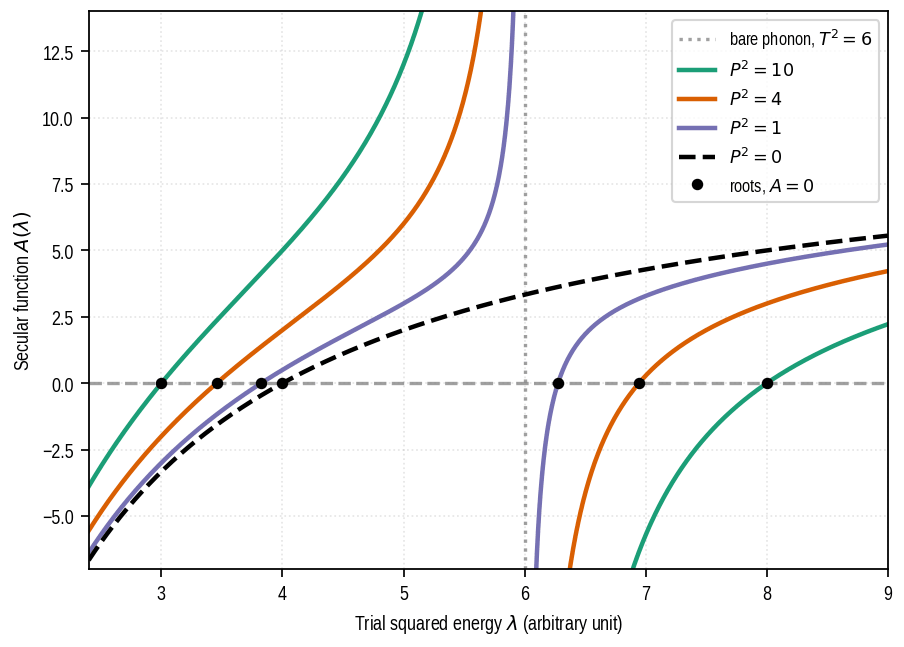

How much of the upper mode is lattice vibration? The model is a polar half-space touching a nonpolar channel, with an electron sheet at the interface and no losses. Its modes lie where the secular function $A(\lambda)$ vanishes, $\lambda$ being the squared energy. The parameters are illustrative, and $P^2$ sets the strength of the phonon's polar response.

**Readings.** The orange curve has one root on each side of the dotted line: $\lambda_-\approx3.45$ and $\lambda_+\approx6.95$, each to about $\pm0.05$. The third reading is $\mu$, the zero of the dashed curve, where the phonon is switched off and only the sheet oscillates.

**Estimate.** For two coupled oscillators, $\mu$ is the average of $\lambda_-$ and $\lambda_+$, weighted by the sheet's share of the kinetic energy in each mode. That makes a lever rule, and the phonon's share of the upper mode is

$$w=\frac{\lambda_+-\mu}{\lambda_+-\lambda_-}\approx\frac{2.95}{3.50}\approx0.84.$$

Shifting all three readings by 0.05 in the least favourable directions changes this by 0.03, so $w=0.84\pm0.03$. The sheet supplies the remaining 16%.

**Changing the coupling.** Keep $\mu$ and repeat with the other dots. The blue pair gives $0.93\pm0.04$, the teal pair $0.80\pm0.02$. Over these three strengths, a larger $P^2$ pushes the roots apart and mixes more sheet motion into the upper mode.

**Changing the search step.** Weak coupling gives purer modes but makes the upper root easier to lose. Follow the blue curve from $\lambda=5.5$ to $6.5$: it is positive at both ends, so a search that samples only these two points finds no sign change. Yet a root lies between them. The jump at the dotted line has cancelled the sign change at the root. Splitting the search at $\lambda=6$ cures this: just right of the line $A$ is hugely negative, at $6.5$ it is positive, and bisection closes in on the dot.